# Trapped field of a Kim slab: a wrong attempt and its repair

**My first attempt below is wrong:** it evaluates $J_c$ at the applied field instead of the local induction.

## Model

I model a GdBa$_2$Cu$_3$O$_7$ bulk at 77 K as an infinite slab of thickness $2a$. The field lies along $z$, parallel to the faces, and $0\le x\le a$ is the depth. I write $b=\mu_0H\ge0$, take $B(0)=b$ and omit flux creep. In the critical state,

$$\left|\frac{dB}{dx}\right|=\mu_0J_c(B),\qquad J_c(B)=\frac{J_{c0}B_0}{B_0+|B|}.\tag{1}$$

I assume $a=$ 10 mm, $J_{c0}=$ 3 × 10⁸ A/m² and $B_0=$ 0.5 T, so all results are the model's. The field scale is $B^*=\mu_0J_{c0}a=$ 3.77 T.

On the virgin ascent, flux reaches the centre at $b_p=\mu_0H_p$. Cooling in a field above $B^*$ and descending to $b=0$ leaves the trapped field $B_T=B(a)$.

## The wrong attempt

I insert $J_c(b)$, with the upper sign for ascent and the lower for descent:

$$\frac{dB}{dx}=\mp\frac{B^*}{a}\frac{B_0}{B_0+b}\qquad\text{(wrong).}\tag{2}$$

The profiles are straight, and once they reach the centre,

$$B(a)=b\mp\frac{B^*B_0}{B_0+b}\qquad\text{(wrong).}\tag{3}$$

Setting $B(a)=0$ on ascent and $b=0$ on descent gives

$$b_p^{\rm wrong}=\frac{\sqrt{B_0^2+4B_0B^*}-B_0}{2},\qquad B_T^{\rm wrong}=B^*.$$

## The symptom

For $B^*>B_0$, the descending branch of (3) has a minimum at $b=\sqrt{B_0B^*}-B_0=$ 0.873 T. Lowering the applied field from there to zero *raises* the central field from 2.25 T to 3.77 T.

On descent, $\mu_0J_y=-\partial_xB<0$. Symmetry gives $E_y(a)=0$, so Faraday's law yields $E_y=\int_x^a\partial_tB\,dx'>0$ near the centre. Thus $J_yE_y<0$: my vortices would move against the Lorentz force, supplying energy instead of dissipating it.

## The faulty line

The fault is (2). Equation (1) requires the local $B(x)$, and I froze it at its surface value. On ascent $B<b$ inside, so I underestimated $J_c$. On descent $B>b$ inside, so I overestimated it.

## The mended derivation

For $B\ge0$, equation (1) separates:

$$(B+B_0)\,dB=\mp\mu_0J_{c0}B_0\,dx.$$

Integrating from $B(0)=b$,

$$(B+B_0)^2=(b+B_0)^2\mp2\mu_0J_{c0}B_0x.\tag{4}$$

The virgin profile takes the upper sign down to the front where $B=0$; beyond it the slab is flux-free. Placing the front at $x=a$ gives

$$\boxed{\mu_0H_p=\sqrt{B_0^2+2\mu_0J_{c0}B_0a}-B_0.}$$

On the fully penetrated descent, the lower sign gives

$$B(a)=\sqrt{(b+B_0)^2+2B_0B^*}-B_0.$$

Its slope, $dB(a)/db=(b+B_0)/(B(a)+B_0)$, is positive, so the central field now falls with the applied field and the symptom is gone. At $b=0$ I obtain $B_T=\mu_0H_p$.

As the applied field $b$ is lowered, from right to left in the plot, the mended central field $B(a)$ falls steadily to $B_T=$ 1.50 T, with $B_0=$ 0.5 T and $B^*=$ 3.77 T held fixed. The wrong branch (3) stays close to it at high field, but turns upward at $b=$ 0.873 T and ends at 3.77 T.

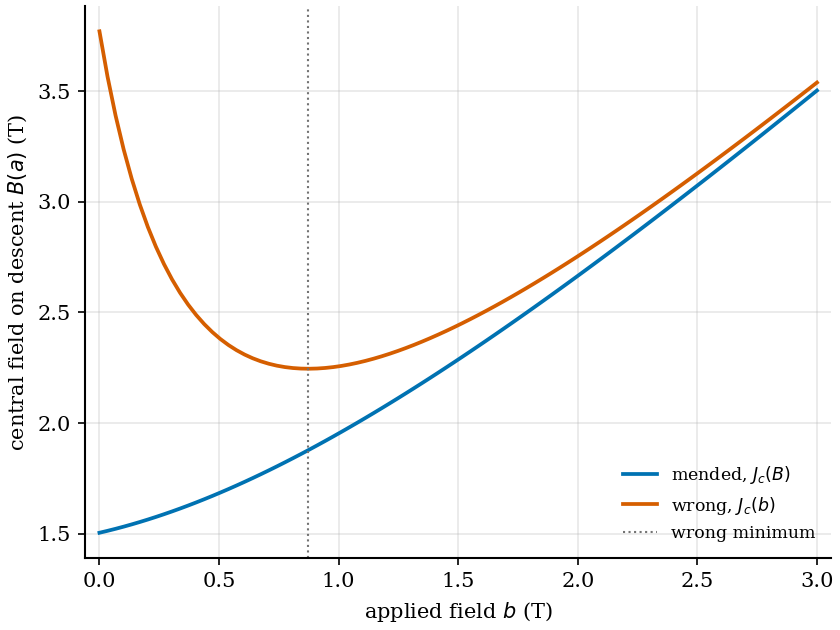

## Size of the error

| Quantity | Wrong (T) | Mended (T) | Wrong/mended |
|---|---|---|---|
| Penetration field | 1.15 | 1.50 | 0.761 |
| Trapped field | 3.77 | 1.50 | 2.50 |

At $b=0$ and $x=a$, the descending branch of (4) reads $B_T^2+2B_0B_T=2B_0B^*$, so

$$\frac{B_T^{\rm wrong}}{B_T}=1+\frac{B_T}{2B_0}.$$

The overestimate grows with $B_T/B_0$. In this model slab, the slip inflates the trapped field by a factor of 2.50 while putting the penetration field 24% too low.